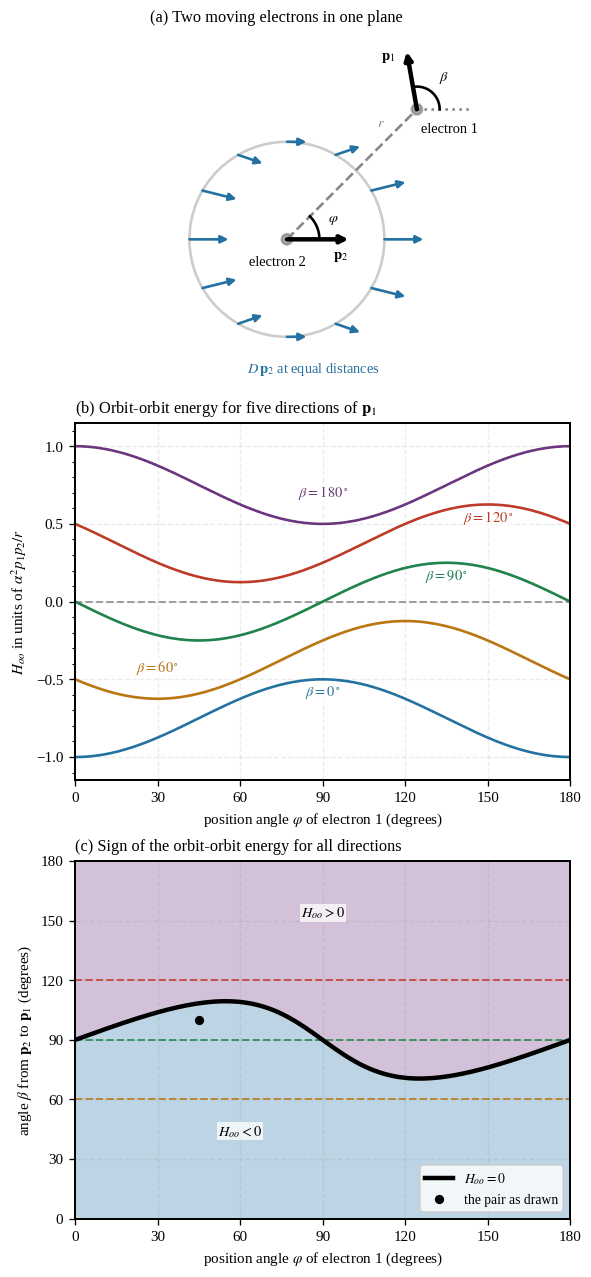

Two slow electrons, momenta $\mathbf p_1$ and $\mathbf p_2$ in one plane, a distance $r$ apart. Plotted is only their orbit-orbit energy $H_{oo}$, the magnetic coupling of two moving charges without retardation. It is of order $\alpha^2$ ($\alpha$ is the fine-structure constant) and comes on top of the Coulomb repulsion.

What catches my eye is the green curve in (b). The momenta are perpendicular, yet the energy is mostly nonzero, and it changes sign as electron 1 moves round.

Could the blue arrows in (a) explain it? They show $D\mathbf p_2$, and $H_{oo}=-\alpha^2\,\mathbf p_1\cdot D\mathbf p_2$. Compare the arrow at the far right of the circle with the one at the top: $D$ passes the part of $\mathbf p_2$ along the line between the electrons at full strength, $1/r$, but the part across it at only half.

Quick sum at $\varphi=45^\circ$, $\beta=90^\circ$, with unit momenta:

- product of the parts along the line: $+\tfrac12$, weight 1
- product of the parts across it: $-\tfrac12$, weight $\tfrac12$

$$H_{oo}=-\left(\tfrac12-\tfrac14\right)=-\tfrac14$$

in the units of (b). That is the green trough, in place and depth. With equal weights the two parts would cancel, and the green curve would lie flat on zero.

So the direction that matters for $\mathbf p_1$ is that of the local blue arrow. The energy vanishes when $\mathbf p_1$ is perpendicular to it. At $\varphi=45^\circ$ the arrow has components $\tfrac34$ and $\tfrac14$, a tilt of $\arctan\tfrac13\approx18^\circ$, so zero should come at $\beta\approx108^\circ$. The black line in (c) agrees, and the dot, the pair drawn in (a), gets its sign from that shifted border.

(c) also gives the largest tilt: the height of the black line's peak above $90^\circ$. The red dashed line clears that peak, which is why the red curve in (b) never reaches zero.